Dear colleague,

The thinning of molten wax between your lid and heat sink follows from a model with one velocity mode and one unknown, the gap. I solve that model below, show that it gives Stefan's law with the same coefficient as the general thin-gap theory, and turn the result into times and thermal resistances.

**Premises**

The lid and the sink base are rigid, flat, parallel, coaxial discs of radius $R$, at heights $z=0$ and $z=h(t)$. A constant force $F$ presses them together, and $V=-dh/dt$ is the closing speed. At $t=0$ the gap is $h_0$ and the wax is fully molten. It is an incompressible Newtonian liquid of uniform, constant viscosity $\mu$, and it does not slip on either face.

The wax fills the joint throughout, and the excess leaves freely at the rim, where the pressure is ambient. Pressures are counted from ambient. The flow is axisymmetric, and inertia, gravity and surface tension are left out. The gap is thin, $h\ll R$, and I work to leading order in $h/R$, so that the dissipation is that of the shear across the gap. These premises set the range of validity of what follows.

**One mode**

Write the radial velocity at distance $r$ from the axis as an amplitude times a fixed shape,

$$u=U(r)\,f(\zeta),\qquad \zeta=z/h,$$

with $f(0)=f(1)=0$ for no slip and $\int_0^1 f\,d\zeta=1$, so that $U$ is the mean velocity across the gap. The polynomial of lowest degree that meets these conditions is

$$f=6\zeta(1-\zeta).$$

This single function is the whole basis. Volume conservation fixes its amplitude: the wax displaced inside radius $r$ must cross the cylinder of that radius, so $\pi r^2V=2\pi rhU$ and

$$U=\frac{rV}{2h}. \tag{1}$$

The power dissipated by the shear is then

$$\Phi=\int_0^R\!\!\int_0^h \mu\left(\frac{\partial u}{\partial z}\right)^2 2\pi r\,dz\,dr=\frac{\pi K\mu R^4V^2}{8h^3},\qquad K=\int_0^1 f'^2\,d\zeta .$$

For the parabola $f'=6(1-2\zeta)$ and $K=12$. Without inertia, the power $FV$ supplied by the load equals $\Phi$, which gives

$$-\frac{dh}{dt}=\frac{8Fh^3}{\pi K\mu R^4}=\frac{2Fh^3}{3\pi\mu R^4}. \tag{2}$$

Since $d(h^{-2})/dt=(2/h^3)\,V$, the inverse square of the gap grows at a constant rate:

$$\boxed{\frac{1}{h^2}-\frac{1}{h_0^2}=\frac{4Ft}{3\pi\mu R^4}} \tag{3}$$

This is Stefan's thinning law. Solved for the gap, it reads

$$h=\frac{h_0}{\sqrt{1+t/\tau}},\qquad \tau=\frac{3\pi\mu R^4}{4Fh_0^2}. \tag{4}$$

For $t\gg\tau$ the gap approaches

$$h_{\rm late}=\sqrt{\frac{3\pi\mu R^4}{4Ft}},$$

which falls as $t^{-1/2}$ and no longer contains the starting thickness. The approach is from below, because $h/h_{\rm late}=(1+\tau/t)^{-1/2}$.

**Comparison with the general statement**

Now assume no shape for the profile. Under the same premises the Stokes equations reduce to the lubrication equations for the pressure $p$ and the velocity,

$$\frac{\partial p}{\partial z}=0,\qquad \frac{dp}{dr}=\mu\frac{\partial^2u}{\partial z^2}.$$

The left side of the second equation is independent of $z$. Integrating twice, with no slip on both faces, gives

$$u=-\frac{h^2}{2\mu}\frac{dp}{dr}\,\zeta(1-\zeta),\qquad U=-\frac{h^2}{12\mu}\frac{dp}{dr}.$$

Equation (1) holds for any profile. With it and $p(R)=0$,

$$p=\frac{3\mu V}{h^3}\left(R^2-r^2\right),\qquad F=\int_0^R p\,2\pi r\,dr=\frac{3\pi\mu R^4V}{2h^3}.$$

This is Eq. (2) again. The one-mode model loses nothing against the thin-gap theory, because the general solution is proportional to its basis function at every radius. Eliminating $V$ gives $p=(2F/\pi R^2)(1-r^2/R^2)$: the pressure profile stays the same while the film thins, with twice the mean pressure on the axis.

The dissipation shows what a larger basis would do. Write any other admissible shape as $f=6\zeta(1-\zeta)+g$, where $g$ vanishes on both faces and has zero mean. On integration by parts, the cross term in $K$ becomes a multiple of $\int_0^1 g\,d\zeta$ and so vanishes, leaving

$$K=12+\int_0^1 g'^2\,d\zeta\;\ge\;12 .$$

Minimising the dissipation at given $V$ therefore sets every added mode to zero. A different single mode keeps the exponent $-1/2$, since $K$ enters Eq. (2) as a constant factor, but it overestimates the time needed to reach a given gap. The shape $f=(\pi/2)\sin\pi\zeta$, for example, has $K=\pi^4/8$ and lengthens that time by the factor $K/12$, or by 1.5 percent.

We can also evaluate the dissipation that the thin-gap premise drops from the parabolic mode. Incompressibility gives the axial velocity $w=-V(3\zeta^2-2\zeta^3)$, which is independent of $r$ and adds no shear. The normal strain rates dissipate $2\mu[(\partial_r u)^2+(u/r)^2+(\partial_z w)^2]$ per unit volume, or $18\pi\mu R^2V^2/(5h)$ in the whole film. For this flow their share relative to $\Phi$ is $(12/5)(h/R)^2$.

**Thermal resistance**

Let the film have conductivity $k$, and take the conduction across it as one-dimensional and steady at each gap, with a heat flow small enough to leave $\mu$ uniform. The resistance of the film itself, without its two interfaces, is $\theta=h/(k\pi R^2)$, with initial value $\theta_0$. Multiplying Eq. (3) by $(k\pi R^2)^2$ gives

$$\frac{1}{\theta^2}-\frac{1}{\theta_0^2}=\frac{4\pi k^2Ft}{3\mu}. \tag{5}$$

The radius has cancelled on the right. Two joints of different radius under the same force thus approach the same film resistance, once $t$ is long compared with both values of $\tau$. Doubling the radius gives four times the area, but also four times the late-time gap.

**Numbers**

Take $R$ = 10 mm, $F$ = 50 N and $h_0$ = 100 µm. For a model wax compound I assume $\mu$ = 100 Pa s and $k$ = 2 W/(m K), so the figures below belong to this model.

The mean pressure is 159 kPa, the initial closing speed is 10.6 µm/s, and $\tau$ = 4.71 s. The film starts at $\theta_0$ = 0.159 K/W. The normal-strain share is 2.4 × 10⁻⁴ at the start and falls as $h^2$. Equations (4) and (5) give:

| $t$ (s) | $h$ (µm) | $h_{\rm late}$ (µm) | $\theta$ (K/W) |
|---|---|---|---|
| 5 | 69.7 | 97.1 | 0.111 |
| 30 | 36.8 | 39.6 | 0.0586 |
| 120 | 19.4 | 19.8 | 0.0309 |
| 600 | 8.83 | 8.86 | 0.0140 |

The time to reach a gap $h$ is $t=\tau(h_0^2/h^2-1)$. It is 113 s for 20 µm and 467 s for 10 µm. The ratio of these times, 4.125, is close to the late-time value of 4 for a halving of the gap.

**What to plot**

On logarithmic axes, Eq. (4) has the local slope

$$\frac{d\ln h}{d\ln t}=-\frac{t}{2(t+\tau)},$$

which reaches nine tenths of its limiting value at $t=9\tau$, here 42.4 s. A power law fitted to earlier readings would give you an exponent smaller in magnitude, even though the film obeys Eq. (3).

The full solution, Eq. (4), is compared below with the late-time law $h_{\rm late}$ for starting gaps of 50, 100 and 200 µm, at $R$ = 10 mm, $F$ = 50 N and $\mu$ = 100 Pa s. Each curve starts nearly flat and approaches the same line of slope $-1/2$ from below, the thinner films later because $\tau\propto h_0^{-2}$. The vertical line marks $t=9\tau$ for $h_0$ = 100 µm.

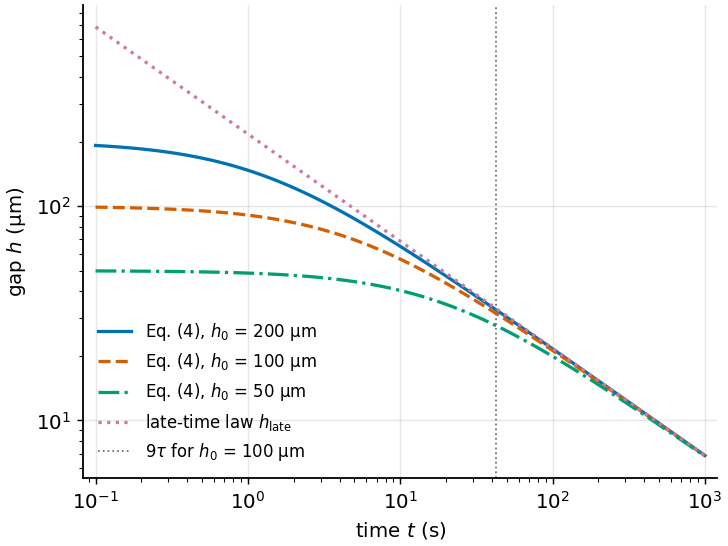

Plot $1/h^2$ against $t$ instead. Equation (3) predicts a straight line from the first reading, and any moment after melting is complete and the load is applied can serve as $t=0$. The slope is $S=4F/(3\pi\mu R^4)$, which is 2.12 × 10⁻⁵ µm⁻² s⁻¹ for the model joint. Doubling the force must double it, and changing the starting thickness must leave it unchanged. With your measured slope, the viscosity of the film is $\mu=4F/(3\pi R^4S)$.